> I'm setting up a classical simulation of doubly excited helium, with both electrons on the same side of the nucleus and the inner one in level $N=20$. Two outer distances, A and B, give the same energy. Which one keeps the electrons aligned, and does the choice change if I later let the distance go free?

With the distance clamped, take A. Panel (a) can't separate the two, so decide with panel (b) and check the result in panel (c). The curves come from a classical model averaged over the inner orbit, with zero total angular momentum.

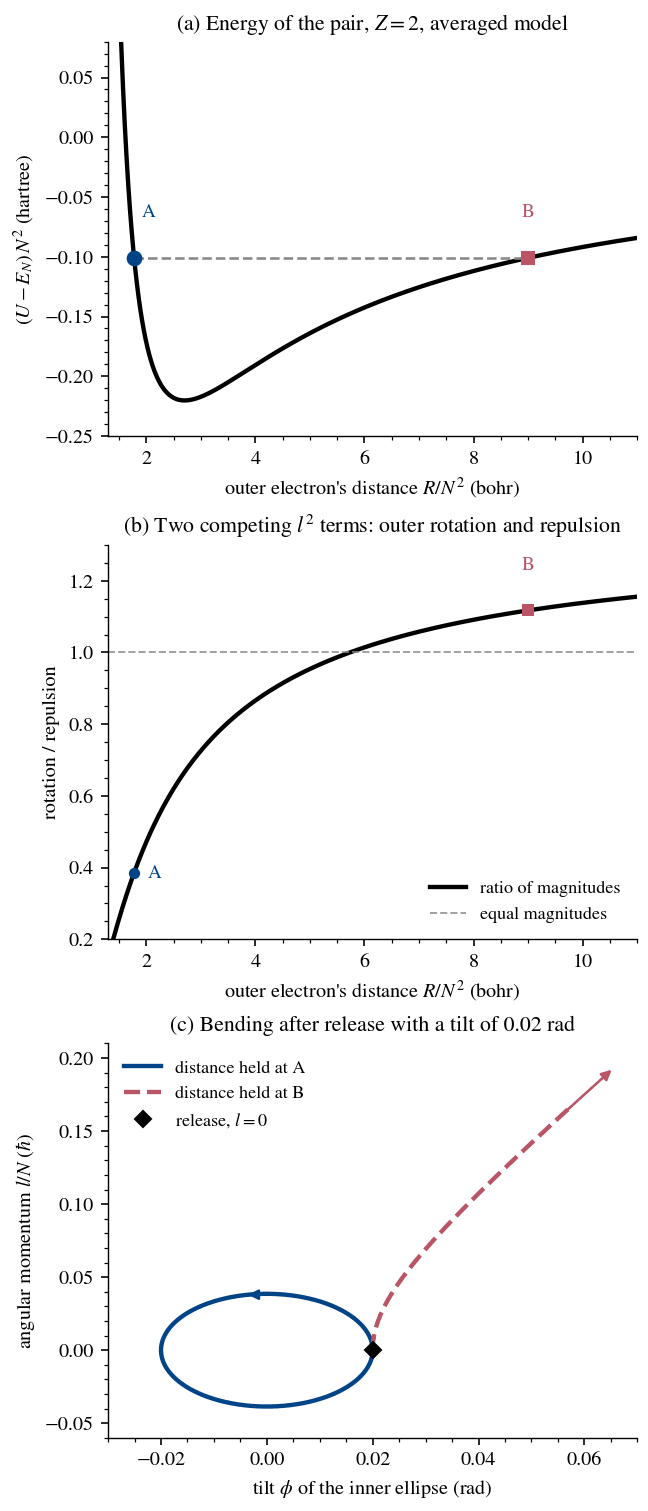

**Distance clamped, directions free.** Tilting the inner ellipse away from the outer electron lowers the energy. Alignment is therefore an energy maximum in angle, and it survives only if angular momentum $l$ lowers the energy too. Electron repulsion does lower it as $l$ grows, while the outer electron's rotation raises it. You need repulsion to win, which means a ratio below 1 in (b).

A passes and B fails. In (c), the same small tilt gives a closed loop at A and a runaway at B. For your upper limit, read where the black curve in (b) meets the dashed line and multiply by $N^2=400$ to get bohr.

**Distance free.** Now A is a poor choice. Follow the grey dashed line in (a): released at rest at A, an outer electron moving along the axis would travel all the way out to B, through the region where rotation wins.

Start it at rest at the bottom of the well instead, where there is no radial force:

$$R \approx 2.7\times 400 \approx 1080\ \text{bohr}$$

Drop straight down from there to (b) and you'll find the ratio still safely below 1.

Treat 1080 bohr as a first setting. A classical calculation that holds the inner electron's action fixed, rather than using the first-order average, moves the minimum to about 1040 bohr, so I'd scan that range and keep the start with the smallest radial swing. Large radial swings can feed the bending, even around a good centre.